# Reading a compressibility from static screening

**Student:** I have four numbers for a model metal, and two of them look wrong. The model is an unpolarised electron gas at zero temperature on a rigid, uniform positive background. A weak static external charge, with number density $n_{\rm ext}$ at wavevector $q$, attracts an electron density $\delta n$. I list $S=\delta n/n_{\rm ext}$.

| $r_s$ | $S_a$ at $q=k_F/2$ | $S_b$ at $q=k_F$ |
|---|---|---|
| 4.8 | 0.9914 | 0.9486 |
| 5.8 | 1.0060 | 1.0055 |

The values are made up for this exercise and rounded as data are. Each has an independent standard error $\sigma=$ 0.0005. In the second row the electrons overcompensate the charge. Surely that is a mistake?

**Lecturer:** Let's find out what it implies. We use Hartree atomic units, so $v=4\pi/q^2$, $n=3/(4\pi r_s^3)=k_F^3/(3\pi^2)$ and $k_F=(9\pi/4)^{1/3}/r_s$. The external charge gives an electron the potential energy $-v\,n_{\rm ext}$, so $S=-v\chi$, where $\chi$ is the static density response. The Dyson equation defines the kernel:

$$\chi^{-1}=\chi_s^{-1}-v-f_{xc}.$$

**Student:** That kernel depends on frequency. Why should it know anything about a ground-state energy?

**Lecturer:** Because we set $\omega=0$ first. Take a finite box with non-degenerate interacting and Kohn–Sham ground states, and densities that both systems can produce. Minimising $T_s+E_H+E_{xc}+\int v_{\rm ext}n$ at fixed electron number gives

$$\frac{\delta (T_s+E_H+E_{xc})}{\delta n(\mathbf r)}=\mu-v_{\rm ext}(\mathbf r).$$

Vary this once more. The second derivative of the left-hand functional is $-\chi^{-1}$, and that of $T_s$ alone is $-\chi_s^{-1}$. Subtract them and compare with the Dyson equation:

$$f_{xc}(\mathbf r,\mathbf r',0)=\frac{\delta^2E_{xc}}{\delta n(\mathbf r)\,\delta n(\mathbf r')}.$$

Fixed electron number leaves a term $c(\mathbf r)+c(\mathbf r')$ undetermined. It has no matrix element between density waves with $q\neq0$. So we enlarge the box at fixed $q$, and then let $q\to0$.

**Student:** And how does a density wave become a compression?

**Lecturer:** By a premise: as $q\to0$, each region contributes the exchange-correlation energy of a uniform gas at its local density. Then

$$f_{xc}(q\to0,0)=\frac{d^2(n e_{xc})}{dn^2}.$$

For compression, let the background follow the electrons, so that the Hartree energy cancels. With energy density $u(n)$, the pressure is $P=nu'-u$, and $1/\kappa=n\,dP/dn=n^2u''$. Without interaction, $u_0=\tfrac{3}{10}k_F^2n$ and $u_0''=\pi^2/k_F$. Hence

$$K\equiv\frac{\kappa_0}{\kappa}=1+\frac{k_F}{\pi^2}f_{xc}(q\to0,0).$$

**Student:** My wavevectors aren't small, though. You can't just insert them.

**Lecturer:** No, so we extrapolate. Write $Q=q/k_F$, $x=Q/2$ and $g(Q)=(k_F/\pi^2)f_{xc}(q,0)$. The non-interacting response is $\chi_s=-(k_F/\pi^2)F(x)$, with the Lindhard function

$$F(x)=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|,\qquad F(0)=1.$$

Divide the Dyson equation by $-v$ and solve for $g$:

$$g(Q)=\frac{\lambda}{Q^2}\left(\frac1S-1\right)-\frac1{F(Q/2)},\qquad \lambda=\frac{4}{\pi k_F}.$$

We assume $g(Q)=g_0+g_2Q^2$ over the two wavevectors. With $g_a=g(1/2)$ and $g_b=g(1)$, eliminating $g_2$ gives

$$K=1+g_0=1+\frac{4g_a-g_b}{3}.$$

**Student:** The factor 4 worries me. It multiplies the point at the smaller wavevector.

**Lecturer:** Then differentiate. Since $dg=-\lambda\,dS/(Q^2S^2)$,

$$dK=-\frac{16\lambda}{3S_a^2}\,dS_a+\frac{\lambda}{3S_b^2}\,dS_b.$$

For independent errors, to first order,

$$\sigma_K=\frac{\lambda\sigma}{3}\sqrt{\left(\frac{16}{S_a^2}\right)^2+\left(\frac{1}{S_b^2}\right)^2}.$$

Your worry is justified: the point at smaller $q$ dominates the error. Now the numbers:

| $r_s$ | $K$ | $\sigma_K$ | $f_{xc}(q\to0,0)$ in hartree $a_0^3$ |
|---|---|---|---|
| 4.8 | 0.093 | 0.009 | -22.4 |
| 5.8 | -0.112 | 0.010 | -33.2 |

Both values of $K$ differ from zero by more than five standard errors, and their signs are opposite.

**Student:** So at the lower density the compressibility is negative. Such a gas should collapse, and your "data" would be impossible.

**Lecturer:** Which background do you have in mind? In $\kappa$ it follows the electrons. In your data it is rigid, and a density wave costs an energy proportional to $-1/\chi=v/S$. Your $S$ values are positive, so the cost is positive at each listed wavevector. For $q\to0$,

$$-\frac1\chi=\frac{4\pi}{q^2}+\frac{\pi^2}{k_F}K+O(q^2).$$

The first term diverges and the second stays finite, so long waves also cost energy when $K<0$. The same expansion gives $1/S-1\to Q^2K/\lambda$. At small $q$, overcompensation is therefore the signature of negative $K$, not a mistake.

**Student:** Then where does $K$ change sign? Exchange alone should tell us.

**Lecturer:** Test that. From $n e_x=-3k_Fn/(4\pi)$, two derivatives give $f_x=-\pi/k_F^2$, and

$$K_x=1-\frac{r_s}{\pi(9\pi/4)^{1/3}}.$$

The coefficient of $r_s$ is 0.166, so exchange alone puts the zero at $r_s=$ 6.03. Subtracting $K_x$ from the inferred $K$ leaves the correlation part: -0.111 at the first density and -0.150 at the second. Each is negative by more than five standard errors.

**Student:** Two points always define a line. That doesn't make $K$ linear.

**Lecturer:** Right, it is an assumption, but it concerns the correlation part alone, since $K_x$ is linear in $r_s$. Call your densities $r_1,r_2$ and the inferred values $K_1,K_2$. The model is $K=s\,(r_*-r_s)$, with

$$s=\frac{K_1-K_2}{r_2-r_1},\qquad r_*=r_1+(r_2-r_1)\frac{K_1}{K_1-K_2}.$$

This gives $s=$ 0.205 and $r_*=$ 5.25. For the error, differentiate again:

$$dr_*=\frac{r_2-r_1}{(K_1-K_2)^2}\left(-K_2\,dK_1+K_1\,dK_2\right),$$

$$\sigma_*=\frac{r_2-r_1}{(K_1-K_2)^2}\sqrt{K_2^2\sigma_{K_1}^2+K_1^2\sigma_{K_2}^2}.$$

So $\sigma_*=$ 0.03. The inferred zero lies below the exchange-only one by more than five standard errors.

$r_s$ runs along the horizontal axis of the plot, which shows the linear model through your two inferred values of $K$, together with $K_x$ from exchange alone. The model line is lower and steeper, and it crosses zero at $r_s=$ 5.25, whereas the exchange-only line stays positive up to 6.03.

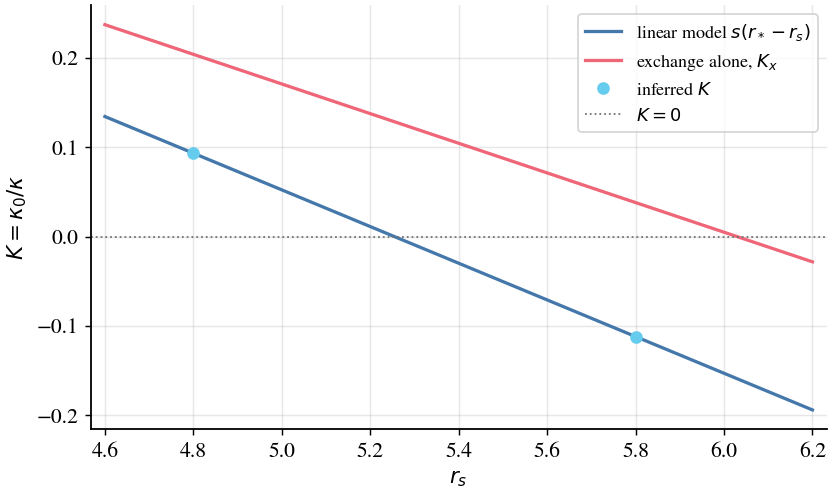

**Student:** And if my four errors aren't independent? Suppose one calibration shifts every $S$ upwards by the same $\sigma$.

**Lecturer:** Then the changes add with their signs, before any squaring. In each row,

$$dK=-\frac{\lambda\sigma}{3}\left(\frac{16}{S_a^2}-\frac1{S_b^2}\right)<0.$$

Because $K_1>0>K_2$, both terms in $dr_*$ are negative. They move the zero by -0.04, more in magnitude than the independent errors do. The result for your model gas is thus $r_*=$ 5.25 ± 0.03 for independent errors, under the two fitting assumptions: $g$ quadratic in $Q$, and the correlation part of $K$ linear in $r_s$.